STUDENT: Silane is used up along a polysilicon tube, so the downstream wafers get thinner films. Heat the downstream end and the problem is solved. What is there to derive?

LECTURER: How much to heat it, because the heating itself changes the depletion. Let x be the distance from the first wafer and T(x) the temperature of the reacting surfaces. These are the premises:

(a) Plug flow at steady state: the silane mole fraction y depends on x alone, and axial diffusion is left out.
(b) The pressure P and the total molar flow N are constant.
(c) SiH₄ → Si + 2 H₂ occurs on surfaces and not in the gas. Its rate per area is r = κ(T) y, first order in silane.
(d) κ(T) = A exp(−Ea/(RT)), with A and the molar activation energy Ea constant and positive, and R the gas constant.
(e) The reacting area per length of tube, s, is constant. It is the effective perimeter: tube wall plus wafer faces.
(f) The film has a constant molar volume, so its growth rate is proportional to r.

STUDENT: Premise (b) contradicts your own equation. One silane leaves the gas and two hydrogens enter it.

LECTURER: The net gain is one molecule per silane consumed. The silane flow at the inlet is N y₀, so the total flow can rise by at most the fraction y₀. I take the dilute limit y₀ → 0, in which N is constant.

STUDENT: The gas also expands when it is heated. The volume flow cannot be constant along a temperature ramp.

LECTURER: It isn't, which is why I count moles. Take a slice of tube from x to x + dx. Silane entering minus silane leaving equals silane consumed:

N y(x) − N y(x + dx) = κ(T(x)) y(x) s dx.

Dividing by dx and letting dx → 0 gives

N dy/dx = −s κ(T) y.

No gas volume appears here. To obtain a flow per width, I use the total concentration at inlet conditions as a fixed reference, with T₀ = T(0):

c₀ = P/(RT₀),  Q = N/(s c₀),  k(T) = κ(T)/c₀,  k₀ = k(T₀).

Q is the volume flow referred to T₀, divided by the effective perimeter. It is constant because N, s and c₀ are. The rate coefficient k has the unit of a velocity and the same Arrhenius exponent as κ. Dividing the balance by s c₀ gives

Q dy/dx = −k(T) y.  (1)

STUDENT: Then I can finish it. At constant temperature, (1) gives y = y₀ exp(−k₀x/Q). I raise the rate coefficient by the inverse factor, k = k₀ exp(k₀x/Q), and the product k y is constant.

LECTURER: Put your k back into (1). Write ξ = k₀x/Q, so that (1) becomes dy/dξ = −(k/k₀) y. With k/k₀ = exp(ξ), integration from 0 to ξ gives

y = y₀ exp(−[exp(ξ) − 1]).

The growth rate relative to the inlet is then

k y/(k₀y₀) = exp(ξ + 1 − exp(ξ)).

Since exp(ξ) > 1 + ξ for ξ > 0, this is below 1. Your hotter surfaces consume extra silane upstream, and you compensated for a depletion profile that no longer exists.

STUDENT: So I need the new profile to find the temperature, and the temperature to find the new profile. That is circular.

LECTURER: The uniformity requirement breaks the circle. Uniform growth means

k(T(x)) y(x) = k₀y₀ for every x.  (2)

The right-hand side of (1) is therefore the constant −k₀y₀, whatever T(x) turns out to be. Integrating from the inlet gives

y = y₀ (1 − k₀x/Q) = y₀ (1 − ξ).  (3)

Equal consumption on equal lengths makes the mole fraction fall along a straight line. Inserting (3) into (2) gives the required rate coefficient:

k(T(x)) = k₀/(1 − ξ).  (4)

The Arrhenius law gives the same ratio in terms of temperature:

k(T)/k₀ = exp[−(Ea/R)(1/T − 1/T₀)].

Setting this equal to 1/(1 − ξ) and taking natural logarithms,

−(Ea/R)(1/T − 1/T₀) = −ln(1 − ξ),

and therefore

1/T(x) = 1/T₀ + (R/Ea) ln(1 − k₀x/Q).  (5)

STUDENT: A plus sign? I wanted a hotter tube.

LECTURER: For 0 < ξ < 1 the logarithm is negative. Hence 1/T falls and T rises.

STUDENT: You assumed uniform growth and found a temperature. That doesn't show that this temperature produces uniform growth.

LECTURER: Then run the argument forwards. Impose (5). The Arrhenius law gives k = k₀/(1 − ξ), and (1) becomes

dy/dξ = −y/(1 − ξ).

Separating variables and integrating from 0 to ξ,

ln(y/y₀) = −∫₀^ξ dξ′/(1 − ξ′) = ln(1 − ξ).

So y = y₀(1 − ξ), and k y = k₀y₀ at each position. Under the premises, ramp (5) is both necessary and sufficient.

STUDENT: And it works until the silane runs out, at k₀x = Q?

LECTURER: It ends earlier. A finite positive temperature needs 1/T > 0, and by (5) this means

k₀x/Q < 1 − exp(−Ea/(RT₀)).  (6)

The right-hand side is smaller than 1. The reason lies in (d): κ stays below A at any finite temperature, whereas (4) demands a coefficient that grows without bound as ξ → 1. If the furnace has a maximum temperature Tm > T₀, solving (5) for x at T = Tm gives the longest uniform zone:

x_max = (Q/k₀) {1 − exp[−(Ea/R)(1/T₀ − 1/Tm)]}.

Letting Tm → ∞ recovers (6).

STUDENT: Could I at least make the ramp a straight line?

LECTURER: Differentiate (5). The left side gives −(1/T²) dT/dx and the right side gives −(R/Ea)(k₀/Q)/(1 − ξ), so

dT/dx = (RT²/Ea)(k₀/Q)/(1 − ξ).  (7)

Both T² and 1/(1 − ξ) increase with x. The required ramp steepens downstream, so a straight line does not satisfy (5).

STUDENT: Give me numbers for a loaded tube.

LECTURER: Take a model tube with dilute silane at P = 100 Pa, a total flow N = 0.0005 mol/s and T₀ = 890 K. The tube radius is a = 10 cm, the wafer radius b = 7.5 cm, the wafer pitch p = 1 cm and the loaded length L = 60 cm. The kinetic parameters are assumed: k₀ = 0.4 cm/s and Ea = 160 kJ/mol. The temperatures below therefore belong to this model.

STUDENT: The perimeter of the tube is 2πa. Where do the wafers enter?

LECTURER: Through s. Treat the wafers as thin discs with both faces reacting, and spread their area evenly along x. Each pitch p then adds an area 2πb², and

s = 2πa + 2πb²/p = 416 cm.

The reference concentration is c₀ = P/(RT₀) = 0.0135 mol/m³, so

Q = N/(s c₀) = 88.9 cm²/s.

At the end of the load,

ξ(L) = k₀L/Q = 0.270.

By (3), this is also the fraction of the silane consumed. The bound in (6) is satisfied, and (5) gives the set points:

x = 0 cm: T = 890 K
x = 15 cm: T = 892.9 K
x = 30 cm: T = 896.0 K
x = 45 cm: T = 899.4 K
x = 60 cm: T = 903.1 K

The total rise is 13.1 K. By (7), the slope increases from 0.185 K/cm at the inlet to 0.261 K/cm at the end.

STUDENT: And what would my two attempts have given on the last wafer?

LECTURER: With no ramp, growth there is exp(−ξ(L)) = 76.3% of the inlet rate. With your exponential correction it is exp[ξ(L) + 1 − exp(ξ(L))] = 96.1%. With ramp (5), the rate coefficient at the end is 1.37 times k₀ and the mole fraction is 0.730 times y₀. Their product is 1, so the last wafer grows at the inlet rate.

Without a ramp, growth falls steadily from the first wafer on, whereas your exponential correction holds it near the inlet rate at first and loses ground downstream, and ramp (5) keeps it level over the whole load. The curves give the growth rate as a percentage of the inlet rate against x, with k₀ = 0.4 cm/s and Q = 88.9 cm²/s held fixed.

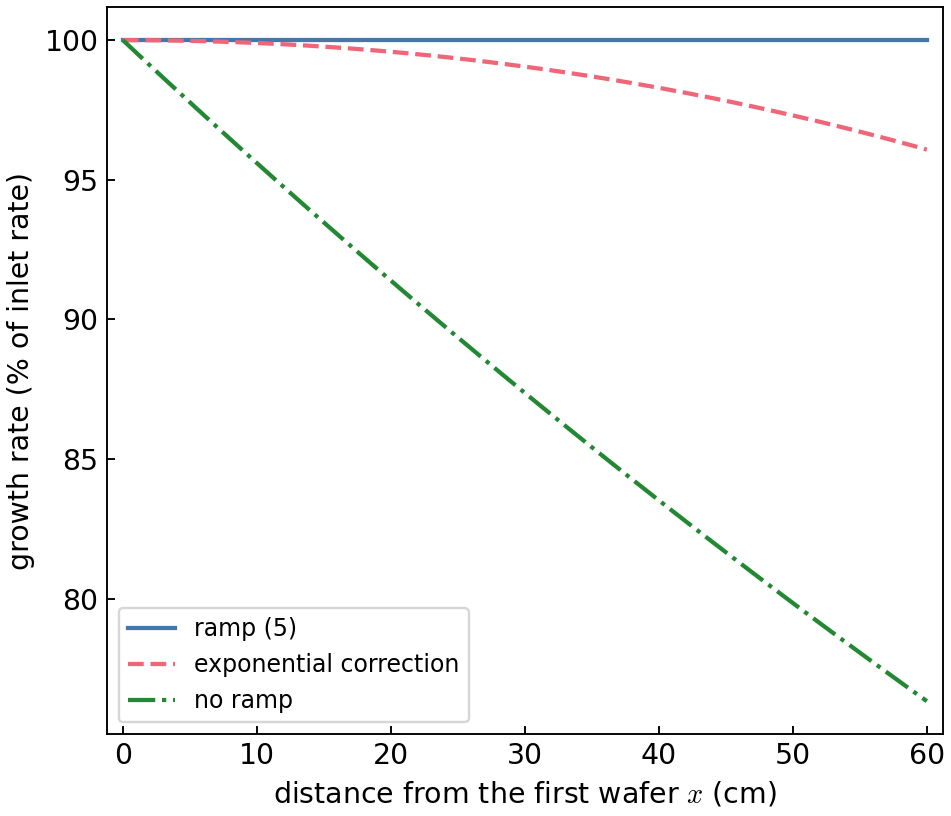

